# Fermi-level dependence of dopant segregation

**Result.** A dopant that is singly ionised in silicon and dissolves in the oxide as a dilute neutral species has the equilibrium segregation coefficient

$$m=m_i\,\frac{n_i}{n}\ \text{(donor)},\qquad m=m_i\,\frac{n_i}{p}\ \text{(acceptor)},\qquad m\equiv\frac{C_{Si}}{C_{ox}} .$$

If the dopant itself sets the carrier density and $C_{Si}\gg n_i$, then $C_{ox}\propto C_{Si}^2$. Both statements hold for Boltzmann carriers. Section 6 extends them to degenerate holes.

## 1. Conventions and premises

- $C_{Si}$ is the dopant concentration in neutral silicon next to the interface, and $C_{ox}$ is that in the adjoining oxide. Both count atoms per volume.
- $q>0$ is the elementary charge, $\phi$ the electrostatic potential, and $E_F$ the electrochemical potential of electrons.
- $m_i$ is the value of $m$ at $E_F=E_i$, where $E_i$ is the intrinsic level. It is defined for each dopant separately.

Premises:

1. Dopant and electrons are exchanged in equilibrium across the interface at fixed temperature and pressure.
2. Silicon and its oxide coexist. With two components and two phases, the phase rule then fixes the chemical potentials of Si and O at given temperature and pressure. Atoms displaced by the dopant therefore contribute constants, which are absorbed in the standard terms $g$ below.
3. The dopant is dilute in both phases, with site densities $N_{Si}$ and $N_{ox}$.
4. All dopant in silicon is singly ionised; all dopant in the oxide is neutral.
5. The band edges do not shift with doping, apart from the rigid shift $-q\phi$.
6. Carriers obey Boltzmann statistics (relaxed for holes in section 6).

## 2. Chemical potentials

For a dilute species on $N$ sites per volume, the configurational term is $k_BT\ln[C/(N-C)]$, which becomes $k_BT\ln(C/N)$ for $C\ll N$. Hence

$$\mu_{ox}=g_{ox}+k_BT\ln\frac{C_{ox}}{N_{ox}} .$$

The species in the oxide is neutral, so neither $\phi$ nor $E_F$ appears. For the ions in silicon,

$$\tilde\mu_{\pm}=g_{\pm}+k_BT\ln\frac{C_{Si}}{N_{Si}}\pm q\phi .$$

The intrinsic level follows the potential, $E_i=\varepsilon_i-q\phi$ with constant $\varepsilon_i$. Boltzmann statistics give

$$n=n_i\,e^{(E_F-E_i)/k_BT},\qquad p=n_i\,e^{(E_i-E_F)/k_BT},\qquad np=n_i^2 .$$

## 3. Donor

The exchange reaction is

$$D^+(\mathrm{Si})+e^-\rightleftharpoons D^0(\mathrm{ox}).$$

At equilibrium the free energy is stationary under this reaction, so $\tilde\mu_++E_F=\mu_{ox}$:

$$g_++k_BT\ln\frac{C_{Si}}{N_{Si}}+q\phi+\varepsilon_i-q\phi+(E_F-E_i)=g_{ox}+k_BT\ln\frac{C_{ox}}{N_{ox}} .$$

The terms in $\phi$ cancel because the reacting pair is neutral. Solving for the ratio,

$$m=\frac{C_{Si}}{C_{ox}}=m_i\,e^{-(E_F-E_i)/k_BT},\qquad m_i=\frac{N_{Si}}{N_{ox}}\,e^{(g_{ox}-g_+-\varepsilon_i)/k_BT}.$$

With the Boltzmann expression for $n$,

$$\boxed{m=m_i\,\frac{n_i}{n}},\qquad C_{ox}=\frac{C_{Si}\,n}{m_i\,n_i}.$$

**Choice of plane.** Within silicon at equilibrium, $\tilde\mu_+$ and $E_F$ are uniform. Then the ion concentration varies as $e^{-q\phi/k_BT}$ and $n$ as $e^{+q\phi/k_BT}$, so their product is uniform. A space-charge layer at the interface therefore leaves $C_{ox}$ unchanged for given values in the neutral silicon.

## 4. Acceptor

The ion now gives up an electron on entering the oxide:

$$A^-(\mathrm{Si})\rightleftharpoons A^0(\mathrm{ox})+e^- .$$

Equilibrium requires $\tilde\mu_-=\mu_{ox}+E_F$:

$$g_-+k_BT\ln\frac{C_{Si}}{N_{Si}}-q\phi=g_{ox}+k_BT\ln\frac{C_{ox}}{N_{ox}}+\varepsilon_i-q\phi+(E_F-E_i).$$

Again $\phi$ cancels, and

$$m=m_i\,e^{(E_F-E_i)/k_BT},\qquad m_i=\frac{N_{Si}}{N_{ox}}\,e^{(g_{ox}+\varepsilon_i-g_-)/k_BT}.$$

The exponential equals $n/n_i=n_i/p$, so

$$\boxed{m=m_i\,\frac{n_i}{p}},\qquad C_{ox}=\frac{C_{Si}\,p}{m_i\,n_i}.$$

Raising $n$ for a donor, or $p$ for an acceptor, lowers $m$: a donor ion needs an electron, an acceptor ion a hole, to become neutral.

## 5. Carrier density set by the dopant

Let the acceptor be the only dopant. Neutrality gives $p=C_{Si}+n=C_{Si}+n_i^2/p$, hence

$$p^2-C_{Si}\,p-n_i^2=0 .$$

The product of the roots is negative, so one root is positive. With $x=C_{Si}/(2n_i)$ it is

$$\frac{p}{n_i}=x+\sqrt{1+x^2}.$$

Therefore

$$m=\frac{m_i}{x+\sqrt{1+x^2}},\qquad C_{ox}=\frac{C_{Si}}{m_i}\left(x+\sqrt{1+x^2}\right).$$

For a donor, exchange $n$ and $p$ and use the donor's $m_i$.

**Limits.**

- $C_{Si}\ll n_i$: the bracket tends to $1+x$, so
$$C_{ox}\to\frac{C_{Si}}{m_i}\left(1+\frac{C_{Si}}{2n_i}\right),$$
which is linear in leading order.
- $C_{Si}\gg n_i$: the bracket tends to $2x=C_{Si}/n_i$, so
$$C_{ox}\to\frac{C_{Si}^2}{m_i\,n_i}.$$

**Local exponent.** Since $d\ln(x+\sqrt{1+x^2})/dx=1/\sqrt{1+x^2}$,

$$s\equiv\frac{d\ln C_{ox}}{d\ln C_{Si}}=1+\frac{x}{\sqrt{1+x^2}} .$$

It rises from 1 to 2 as $x$ runs from 0 to infinity.

**Other dopants present.** If a different dopant fixes $p$, then $m$ is fixed too and $C_{ox}$ is linear in $C_{Si}$. The square law thus needs one factor $C_{Si}$ from the ions and a second from the carriers they supply.

## 6. Degenerate holes

The relation $m=m_i\,e^{(E_F-E_i)/k_BT}$ was obtained before carrier statistics were used to replace $E_F$. It therefore remains valid when $p$ is comparable with the effective valence-band density of states $N_v$.

Take a parabolic valence band with edge $E_v$, and let $\eta=(E_v-E_F)/k_BT$. Then

$$p=N_vF_{1/2}(\eta),\qquad F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,dt}{1+e^{t-\eta}} .$$

Define $E_i$ and $n_i$ by the Boltzmann form $n_i=N_ve^{(E_v-E_i)/k_BT}$, and introduce the hole activity

$$a=N_ve^{\eta}=n_i\,e^{(E_i-E_F)/k_BT}.$$

The segregation law becomes

$$m=m_i\,\frac{n_i}{a},\qquad C_{ox}=\frac{C_{Si}\,a}{m_i\,n_i}.$$

Electrons, the minority carriers, are kept in Boltzmann form, $n=n_i^2/a$. Neutrality then determines $\eta$:

$$N_vF_{1/2}(\eta)=C_{Si}+\frac{n_i^2}{N_ve^{\eta}} .$$

**Sign of the correction.** From $1/(1+e^{t-\eta})<e^{\eta-t}$ follows $F_{1/2}(\eta)<e^\eta$, hence $p<a$. Neutrality gives $a-n_i^2/a>C_{Si}$, whereas the Boltzmann solution has equality. The left side increases with $a$, so $a$ exceeds the Boltzmann hole density. Degeneracy therefore lowers $m$ and raises $C_{ox}$ at given $C_{Si}$.

**Local exponent.** With $F_{1/2}'=F_{-1/2}$, where $F_{-1/2}$ is normalised to approach $e^\eta$ at large negative $\eta$, differentiating neutrality gives

$$\left(N_vF_{-1/2}+n\right)d\eta=dC_{Si},\qquad s=1+\frac{C_{Si}}{N_vF_{-1/2}(\eta)+n}.$$

For Boltzmann holes $N_vF_{-1/2}\to p$, and $p+n=2n_i\sqrt{1+x^2}$ restores the exponent of section 5.

## 7. Illustration: acceptor-doped source region

Consider a model source doped with a hypothetical acceptor, at 1173 K with $C_{Si}=$ 10²⁰ cm⁻³. The assumed model parameters are:

- $n_i=$ 4 × 10¹⁸ cm⁻³
- $N_v=$ 2 × 10²⁰ cm⁻³
- $m_i=$ 10
- $N_{Si}=$ 5 × 10²² cm⁻³ and $N_{ox}=$ 2 × 10²² cm⁻³

**Boltzmann estimate.** Here $x=$ 12.5, so $p/n_i=$ 25.0. The segregation coefficient falls from $m_i$ to $m=$ 10/25.0 = 0.399.

**Degenerate holes.** The ratio $C_{Si}/N_v=$ 0.500 calls for section 6. Solving neutrality gives $\eta=$ −0.516 and $a=$ 1.19 × 10²⁰ cm⁻³. The Fermi level lies 0.343 eV below $E_i$.

| Quantity | Boltzmann holes | Fermi–Dirac holes |
|---|---:|---:|
| $m$ | 0.399 | 0.335 |
| $C_{ox}$ (cm⁻³) | 2.50 × 10²⁰ | 2.98 × 10²⁰ |
| Local exponent $s$ | 2.00 | 2.17 |

With a Fermi-level-independent coefficient $m_i$, the oxide would hold 1.00 × 10¹⁹ cm⁻³. The Fermi-level effect multiplies this by $a/n_i=$ 29.8. Degeneracy accounts for a factor 1.19 of that increase and takes the local exponent above 2.

How does the segregation coefficient change as the acceptor concentration rises past $n_i$? The plot shows $m$ against $C_{Si}$ for both carrier statistics, with the acceptor as the only dopant and $n_i=$ 4 × 10¹⁸ cm⁻³, $N_v=$ 2 × 10²⁰ cm⁻³ and $m_i=$ 10 held fixed. At low concentration $m$ stays close to $m_i$; around $n_i$ it bends into a steady fall, and towards the highest concentrations the Fermi–Dirac curve drops visibly below the Boltzmann one.

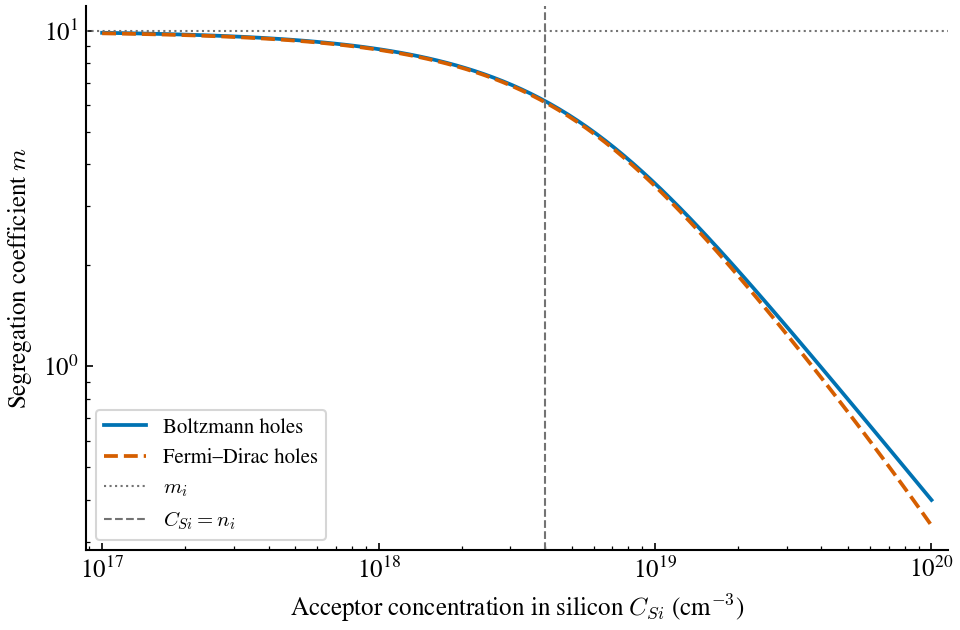

The occupied site fractions are 0.200 % in silicon and 1.49 % in the oxide, consistent with the dilute premise. For this model source, the equilibrium result is

$$m=m_i\,\frac{n_i}{a}=$$ 0.335, with $C_{ox}=$ 2.98 × 10²⁰ cm⁻³.